\section*{Depassivation with a Gaussian spread of bond-breaking energies}

A silicon dangling bond at a surface or interface is called passivated while it carries a hydrogen atom, and depassivation is the thermal breaking of this Si--H bond. The quantity derived here is the fraction $\theta(t)$ of sites that are still passivated after an anneal of duration $t$ in vacuum, when the energy needed to break the bond differs from site to site.

\subsection*{Premises and conventions}

\begin{enumerate}
\item[(P1)] There are $N_0$ sites per unit area, all passivated at $t=0$, and they react independently of one another. The fraction $\theta$ is an expectation value, so the mean density of unpassivated sites is $N_0(1-\theta)$.
\item[(P2)] The temperature $T$ is constant during the anneal. A bond of dissociation energy $E$, by which is meant the activation energy of its rupture, breaks in a first-order process with the rate constant
\begin{equation}
k(E)=k_0\,e^{-E/k_BT},
\label{eq:rate}
\end{equation}
where $k_B$ is the Boltzmann constant. The attempt rate $k_0$ is the same for all sites. Neither $k_0$ nor the energy $E$ of a given site depends on time, temperature or $\theta$.
\item[(P3)] Vacuum means that the released hydrogen is removed: it neither passivates a site again nor reacts with another Si--H bond.
\item[(P4)] The energies have a Gaussian density with mean $E_d$ and standard deviation $w$, normalised on the whole real axis:
\begin{equation}
g(E)=\frac{1}{\sqrt{2\pi}\,w}\exp\left[-\frac{(E-E_d)^2}{2w^2}\right].
\label{eq:gauss}
\end{equation}
\end{enumerate}

The standard normal density and its upper tail are written
\begin{equation}
\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad
Q(z)=\int_z^\infty\varphi(u)\,du=\frac12\,\mathrm{erfc}\left(\frac{z}{\sqrt2}\right).
\label{eq:Q}
\end{equation}
Euler's constant is $\gamma=0.5772$, $\Gamma$ is the gamma function and $\zeta$ is the Riemann zeta function. For $t>0$ the threshold energy $E^*$, its reduced distance $z$ from the mean and the width ratio $\varepsilon$ are defined by
\begin{equation}
E^*=k_BT\left[\ln(k_0t)+\gamma\right],\qquad
z=\frac{E^*-E_d}{w},\qquad
\varepsilon=\frac{k_BT}{w}.
\label{eq:defs}
\end{equation}
A term $O(\varepsilon^n)$ is one whose magnitude is at most a constant times $\varepsilon^n$, with a constant that does not depend on $z$.

\subsection*{Statement}

\paragraph{Threshold formula.} Under (P1)--(P4), and for $w\gg k_BT$, the fraction still passivated is
\begin{equation}
\theta(t)\approx\theta_0(t)=Q(z)=\frac12\,\mathrm{erfc}\left(\frac{E^*-E_d}{\sqrt2\,w}\right).
\label{eq:main}
\end{equation}
This is the fraction of bonds whose energy exceeds $E^*$. For every $t>0$ and every $\varepsilon>0$ its error obeys
\begin{equation}
|\theta-\theta_0|\le C\varepsilon^2,\qquad
C=\frac{\pi^2}{12\sqrt{2\pi e}}=0.199.
\label{eq:bound}
\end{equation}

\paragraph{Corrections.} The next two orders in $\varepsilon$ are
\begin{equation}
\theta=Q(z)+\frac{\pi^2}{12}\,\varepsilon^2z\,\varphi(z)
+\frac{\zeta(3)}{3}\,\varepsilon^3(1-z^2)\,\varphi(z)+O(\varepsilon^4).
\label{eq:series}
\end{equation}
The second-order term is absorbed by a larger width $W$: the function
\begin{equation}
\theta_1=\frac12\,\mathrm{erfc}\left(\frac{E^*-E_d}{\sqrt2\,W}\right),\qquad
W^2=w^2+\frac{\pi^2}{6}(k_BT)^2,
\label{eq:broad}
\end{equation}
differs from $\theta$ by $O(\varepsilon^3)$.

\subsection*{Proof}

\paragraph{Step 1. One bond and the ensemble.} Let $S(E,t)$ be the probability that a bond of energy $E$ is intact at time $t$. By (P2) it is lost at the rate $k(E)S$, and by (P3) there is neither a gain term nor a second loss term. Hence $\partial S/\partial t=-k(E)S$, with $S(E,0)=1$ by (P1). The rate constant does not change with time, so
\begin{equation}
S(E,t)=\exp\left(-k_0t\,e^{-E/k_BT}\right).
\label{eq:S}
\end{equation}
Each site keeps its energy, so the sites that began in an interval $dE$ remain there, and a fraction $S$ of them is still passivated. Adding the intervals gives
\begin{equation}
\theta(t)=\int_{-\infty}^{\infty}g(E)\exp\left(-k_0t\,e^{-E/k_BT}\right)dE .
\label{eq:theta}
\end{equation}
The remaining steps evaluate this integral.

\paragraph{Step 2. The survival probability as a moving step.} Let $E_0=k_BT\ln(k_0t)$, the energy at which $k(E_0)\,t=1$, and measure energies from it by $x=(E-E_0)/k_BT$. Then $k(E)\,t=e^{-x}$, and Eq.~\eqref{eq:S} becomes
\begin{equation}
S=G(x)=\exp\left(-e^{-x}\right).
\label{eq:G}
\end{equation}
The function $G$ rises from $0$ at $x\to-\infty$ to $1$ at $x\to+\infty$ and contains no parameter. As a function of $E$ the survival probability is therefore a step of fixed shape, with the energy scale $k_BT$, which moves to higher energy in proportion to $\ln t$. Its derivative
\begin{equation}
p(x)=G'(x)=\exp\left(-x-e^{-x}\right)
\label{eq:p}
\end{equation}
is positive and has the integral $G(\infty)-G(-\infty)=1$. It is thus a probability density, and averages over it are written $\langle\cdots\rangle$.

\paragraph{Step 3. An average over sharp thresholds.} Write $G$ as the integral of $p$ and insert it in Eq.~\eqref{eq:theta}:
\begin{equation}
\theta=\int_{-\infty}^{\infty}dE\,g(E)\int_{-\infty}^{(E-E_0)/k_BT}p(x)\,dx .
\end{equation}
The integrand is positive, so by Tonelli's theorem the order of integration may be exchanged. The region of integration is $E>E_0+k_BT\,x$. At fixed $x$ the substitution $u=(E-E_d)/w$ turns the energy integral into the tail function of Eq.~\eqref{eq:Q}:
\begin{equation}
\theta=\int_{-\infty}^{\infty}p(x)\,Q\left(\frac{E_0+k_BT\,x-E_d}{w}\right)dx .
\end{equation}
Now put $y=x-\gamma$. Since $E^*=E_0+\gamma k_BT$, the argument of $Q$ equals $z+\varepsilon y$, and
\begin{equation}
\theta=\langle Q(z+\varepsilon y)\rangle .
\label{eq:avg}
\end{equation}
No term has been dropped between Eqs.~\eqref{eq:theta} and \eqref{eq:avg}. The passivated fraction is the weight of the Gaussian above a sharp threshold $E^*+k_BT\,y$, averaged over the position of that threshold.

\paragraph{Step 4. Moments of the threshold.} The substitution $v=e^{-x}$ carries $p(x)\,dx$ into $e^{-v}dv$ on $0<v<\infty$ and $e^{sx}$ into $v^{-s}$. For $s<1$ Euler's integral then gives the moment-generating function
\begin{equation}
\langle e^{sx}\rangle=\int_0^\infty v^{-s}e^{-v}\,dv=\Gamma(1-s).
\end{equation}
It is finite in a neighbourhood of $s=0$, so all moments exist. For $|s|<1$ the logarithm of the gamma function has the series
\begin{equation}
\ln\Gamma(1-s)=\gamma s+\sum_{n=2}^{\infty}\frac{\zeta(n)}{n}\,s^n .
\end{equation}
The cumulant $\kappa_n$ is by definition the coefficient of $s^n/n!$ in this series. Thus $\kappa_1=\langle x\rangle=\gamma$, and $\kappa_n=(n-1)!\,\zeta(n)$ for $n\ge2$. The second and third central moments equal $\kappa_2$ and $\kappa_3$, and the fourth equals $\kappa_4+3\kappa_2^2$. With $\zeta(2)=\pi^2/6$ and $\zeta(4)=\pi^4/90$,
\begin{equation}
\langle y\rangle=0,\quad
\langle y^2\rangle=\frac{\pi^2}{6},\quad
\langle y^3\rangle=2\zeta(3),\quad
\langle y^4\rangle=\frac{\pi^4}{15}+\frac{\pi^4}{12}=\frac{3\pi^4}{20}.
\label{eq:mom}
\end{equation}
The threshold therefore has the mean $E^*$ and the standard deviation $\pi k_BT/\sqrt6$.

\paragraph{Step 5. The threshold formula and its bound.} From $Q'=-\varphi$ and $\varphi'=-z\varphi$ it follows that
\begin{equation}
Q''=z\varphi,\qquad Q'''=(1-z^2)\varphi,\qquad Q^{(4)}=(z^3-3z)\varphi .
\label{eq:der}
\end{equation}
The second derivative vanishes at infinity and is stationary where $Q'''=0$, at $z=\pm1$. Its largest magnitude is therefore $\varphi(1)=1/\sqrt{2\pi e}$. Taylor's theorem with the Lagrange remainder gives, for every $y$,
\begin{equation}
\left|Q(z+\varepsilon y)-Q(z)+\varepsilon y\,\varphi(z)\right|
\le\frac{\varepsilon^2y^2}{2\sqrt{2\pi e}} .
\end{equation}
Average the expression between the bars over $p$. By Eq.~\eqref{eq:avg} its first term becomes $\theta$, its second is $-\theta_0$, and its third vanishes because $\langle y\rangle=0$. The magnitude of an average does not exceed the average of the magnitude, so
\begin{equation}
|\theta-\theta_0|\le\frac{\varepsilon^2\langle y^2\rangle}{2\sqrt{2\pi e}}
=\frac{\pi^2\varepsilon^2}{12\sqrt{2\pi e}} .
\end{equation}
This is Eq.~\eqref{eq:bound}. The right side does not contain $t$ and tends to zero with $k_BT/w$, which proves Eq.~\eqref{eq:main}.

\paragraph{Step 6. The role of Euler's constant.} A sharp threshold placed at $E_0+c\,k_BT$, with any fixed number $c$, would give the fraction
\begin{equation}
Q\bigl(z+(c-\gamma)\varepsilon\bigr)=\theta+(\gamma-c)\,\varepsilon\,\varphi(z)+O(\varepsilon^2),
\label{eq:shift}
\end{equation}
where $Q$ has been expanded about $z$ and Eq.~\eqref{eq:bound} has been used to replace $Q(z)$ by $\theta$. The first-order error vanishes if and only if $c=\gamma$. In particular the choice $c=0$, which cuts the distribution at $k(E)\,t=1$, overestimates the passivated fraction by $\gamma\varepsilon\varphi(z)$ to first order.

\paragraph{Step 7. Higher orders.} Carry the Taylor expansion in Eq.~\eqref{eq:avg} through the third power of $\varepsilon y$ and average term by term:
\begin{equation}
\theta=Q(z)+\frac{\varepsilon^2}{2}\langle y^2\rangle Q''(z)
+\frac{\varepsilon^3}{6}\langle y^3\rangle Q'''(z)+R_4 .
\end{equation}
The fourth derivative in Eq.~\eqref{eq:der} is a polynomial times a Gaussian, so its magnitude has a finite maximum $M_4$. The Lagrange remainder then obeys $|R_4|\le M_4\varepsilon^4\langle y^4\rangle/24$, which is $O(\varepsilon^4)$. Inserting Eqs.~\eqref{eq:mom} and \eqref{eq:der} gives Eq.~\eqref{eq:series}.

The leading correction has the sign of $z$. For fixed $z\ne0$ and sufficiently small $\varepsilon$, the threshold formula is thus too high while $E^*<E_d$ and too low once $E^*>E_d$. At $z=\pm1$ the magnitude of this correction equals $C\varepsilon^2$, so the constant $C$ in Eq.~\eqref{eq:bound} cannot be lowered.

\paragraph{Step 8. The enlarged width.} Replace $y$ in Eq.~\eqref{eq:avg} by a Gaussian variable $\tilde y$ with the same mean, zero, and the same variance, $\pi^2/6$. The average of $Q(z+\varepsilon\tilde y)$ is the probability that $u-\varepsilon\tilde y>z$, where $u$ is an independent standard normal variable. A difference of independent Gaussian variables is Gaussian and their variances add, here to $1+\pi^2\varepsilon^2/6=W^2/w^2$. The probability is therefore $Q(zw/W)=\theta_1$.

The expansion of Step 7 applies to $\tilde y$ as well, with the same second moment, a vanishing third moment and a finite fourth moment. Subtracting the two expansions leaves
\begin{equation}
\theta-\theta_1=\frac{\zeta(3)}{3}\,\varepsilon^3(1-z^2)\,\varphi(z)+O(\varepsilon^4),
\end{equation}
which proves the statement made with Eq.~\eqref{eq:broad}.

\subsection*{Consequences}

\paragraph{Half-time.} The threshold formula gives $\theta_0=1/2$ when $E^*=E_d$, that is, at the time
\begin{equation}
t_h=\frac{1}{k_0}\exp\left(\frac{E_d}{k_BT}-\gamma\right),
\label{eq:half}
\end{equation}
which does not contain $w$. At this time $z=0$, the second-order term of Eq.~\eqref{eq:series} vanishes, and $\theta(t_h)=1/2+\zeta(3)\varepsilon^3/(3\sqrt{2\pi})+O(\varepsilon^4)$.

\paragraph{Decay on a logarithmic time scale.} Equations~\eqref{eq:defs} and \eqref{eq:half} combine to
\begin{equation}
z=\varepsilon\ln\frac{t}{t_h},\qquad
\frac{d\theta_0}{d\ln t}=-\varepsilon\,\varphi(z).
\label{eq:log}
\end{equation}
The curve of $\theta_0$ against $\log_{10}t$ is steepest at $t_h$, where it falls by $\varepsilon\ln10/\sqrt{2\pi}$ per decade. Let $z_1=1.282$ be the root of $Q(z_1)=1/10$. Since $Q(-z)=1-Q(z)$, the times $t_a$ and $t_b$ at which $\theta_0$ passes $9/10$ and $1/10$ belong to $z=-z_1$ and $z=z_1$, and
\begin{equation}
\frac{t_b}{t_a}=\exp\left(\frac{2z_1w}{k_BT}\right).
\label{eq:span}
\end{equation}
For bonds of a single energy, Eq.~\eqref{eq:S} gives the corresponding ratio as $\ln10/\ln(10/9)=21.9$ at any temperature.

\paragraph{Equivalent anneals.} Time and temperature enter $\theta_0$ through $E^*$ alone, and $-d\theta_0/dE^*=g(E^*)$. Curves of $\theta_0$ for different temperatures therefore coincide when drawn against $E^*$, and their slope gives the energy distribution. Two anneals $(T_1,t_1)$ and $(T_2,t_2)$, each starting from full passivation, have the same $E^*$ when
\begin{equation}
\ln(k_0t_2)=\frac{T_1}{T_2}\left[\ln(k_0t_1)+\gamma\right]-\gamma .
\end{equation}
By Eq.~\eqref{eq:bound} and the triangle inequality, their passivated fractions then differ by at most $C(\varepsilon_1^2+\varepsilon_2^2)$, where $\varepsilon_i=k_BT_i/w$.

\paragraph{Determination of the parameters.} By Eq.~\eqref{eq:log}, the inverse function $Q^{-1}(\theta_0)$ is linear in $\ln t$, with slope $k_BT/w$ and a zero at $t_h$. One isotherm thus fixes $w$ and $t_h$. It does not separate $E_d$ from $k_0$, because raising $E_d$ by $\Delta$ and multiplying $k_0$ by $e^{\Delta/k_BT}$ leaves Eq.~\eqref{eq:theta} unchanged. Half-times at two temperatures do separate them, since Eq.~\eqref{eq:half} gives
\begin{equation}
E_d=\frac{k_BT_1T_2}{T_2-T_1}\,\ln\frac{t_h(T_1)}{t_h(T_2)},
\end{equation}
after which $k_0$ follows from either half-time.

\subsection*{Range of validity}

Equations~\eqref{eq:theta} and \eqref{eq:bound} rest on (P1)--(P4), and the condition $w\gg k_BT$ serves to make the bound small. Premise (P4) assigns the weight $\eta=Q(E_d/w)$ to negative energies. If $\theta_+$ and $\theta_-$ are the averages of $S$ over the positive and the negative energies, then $\theta=(1-\eta)\theta_++\eta\theta_-$. Both averages lie between $0$ and $1$, so cutting the distribution at $E=0$ and normalising it again changes $\theta$ by at most $\eta$.

The bound \eqref{eq:bound} is absolute. It ensures a small relative error in both the passivated and the unpassivated fraction as long as $\theta_0$ and $1-\theta_0$ are both much larger than $C\varepsilon^2$. The limit $t\to0$ lies outside this range. There $(1-S)/t$ increases to $k(E)$, and monotone convergence, followed by completing the square in the Gaussian integral, gives
\begin{equation}
\lim_{t\to0}\frac{1-\theta}{t}=\int_{-\infty}^{\infty}g(E)\,k(E)\,dE
=k(E_d)\exp\left(\frac{1}{2\varepsilon^2}\right).
\end{equation}
For $z\le0$, on the other hand, the inequality $(|z|+v)^2\ge z^2+v^2$ for $v\ge0$ gives $1-\theta_0=Q(|z|)\le\frac12e^{-z^2/2}$. With $t=t_he^{z/\varepsilon}$ it follows that $(1-\theta_0)/t\to0$ as $z\to-\infty$. The initial loss is linear in $t$, and the ratio $(1-\theta_0)/(1-\theta)$ tends to zero in this limit.

\subsection*{Numerical illustration}

The model system is a population of hydrogen-terminated dangling bonds that obeys (P1)--(P4) and stands for $P_{b1}$--H centres at the Si(001)/SiO$_2$ interface. Its assumed parameters are $E_d=2.8$~eV, $w=0.2$~eV, $k_0=1 \times 10^{13}$~s$^{-1}$ and $N_0=1 \times 10^{12}$~cm$^{-2}$. All results below are those of the model.

For an anneal at $T=850$~K the thermal energy is $k_BT=0.0732$~eV, so that $\varepsilon=0.366$ and $W=0.221$~eV. Equation~\eqref{eq:bound} limits the error of the threshold formula to $0.0267$, and the weight at negative energies is $\eta=7.8 \times 10^{-45}$. The half-time of Eq.~\eqref{eq:half} is $t_h=2240$~s, at which numerical integration of Eq.~\eqref{eq:theta} gives $\theta=0.505$.

The table lists, for six durations, the numerical integral $\theta$, the closed forms $\theta_0$ and $\theta_1$ of Eqs.~\eqref{eq:main} and \eqref{eq:broad}, and the survival probability $S(E_d,t)$ of bonds that all have the mean energy.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$\log_{10}(t/\mathrm{s})$ & $E^*$ (eV) & $z$ & $\theta$ & $\theta_0$ & $\theta_1$ & $S(E_d,t)$\\
\hline
1 & $2.403$ & $-1.98$ & $0.961$ & $0.976$ & $0.964$ & $0.998$\\
2 & $2.572$ & $-1.14$ & $0.850$ & $0.873$ & $0.849$ & $0.975$\\
3 & $2.741$ & $-0.30$ & $0.611$ & $0.616$ & $0.606$ & $0.779$\\
4 & $2.909$ & $0.55$ & $0.313$ & $0.292$ & $0.310$ & $0.082$\\
5 & $3.078$ & $1.39$ & $0.102$ & $0.082$ & $0.104$ & $0$\\
6 & $3.247$ & $2.23$ & $0.020$ & $0.013$ & $0.022$ & $0$\\
\hline
\end{tabular}
\end{center}

The largest value of $|\theta-\theta_0|$ in the table is $0.023$, within the bound, and in every row $\theta-\theta_0$ has the sign of $z$. The enlarged width lowers the largest deviation to $0.0054$. Omitting $\gamma$ from the threshold, which is the case $c=0$ of Eq.~\eqref{eq:shift}, would give $0.694$ in the third row, an error larger than the bound.

Compared with bonds of the single energy $E_d$, the distributed bonds retain less hydrogen in the first three rows and more in the last three. The steepest fall of $\theta_0$ is $0.336$ per decade, and by Eq.~\eqref{eq:span} its decline from $9/10$ to $1/10$ spans a factor of $1090$ in time. After $10^3$~s the density of unpassivated sites, $N_0(1-\theta)$, is $3.89 \times 10^{11}$~cm$^{-2}$ from the integral and $3.84 \times 10^{11}$~cm$^{-2}$ from the threshold formula.

The integral $\theta$ is compared in the figure with the closed forms $\theta_0$ and $\theta_1$ and with the single-energy decay $S(E_d,t)$, as functions of the anneal duration at $T=850$~K for $E_d=2.8$~eV, $w=0.2$~eV and $k_0=1 \times 10^{13}$~s$^{-1}$. The spread of energies stretches the decay over several decades on either side of $t_h$. The threshold formula lies slightly above the integral at short times and slightly below it at long times, while $\theta_1$ almost coincides with the integral throughout.

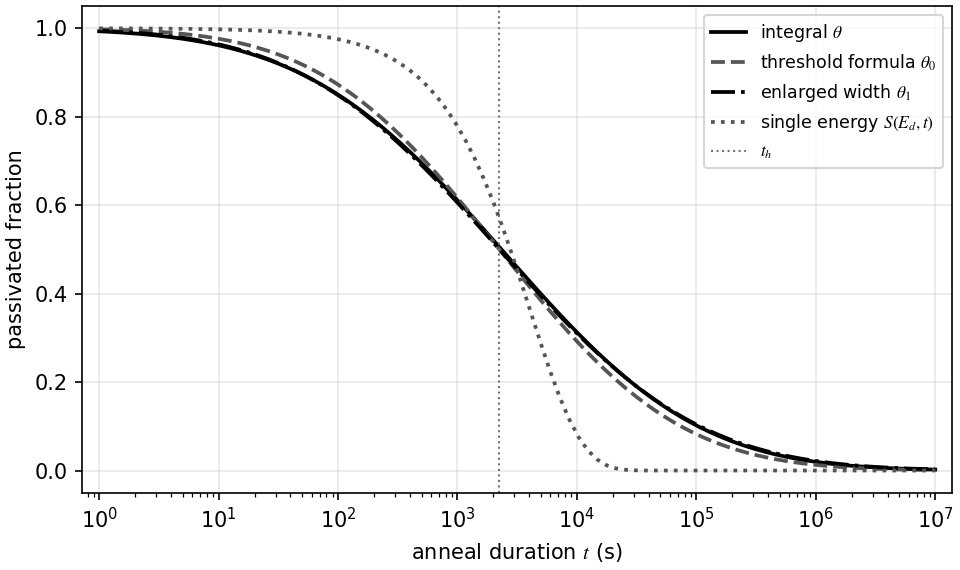

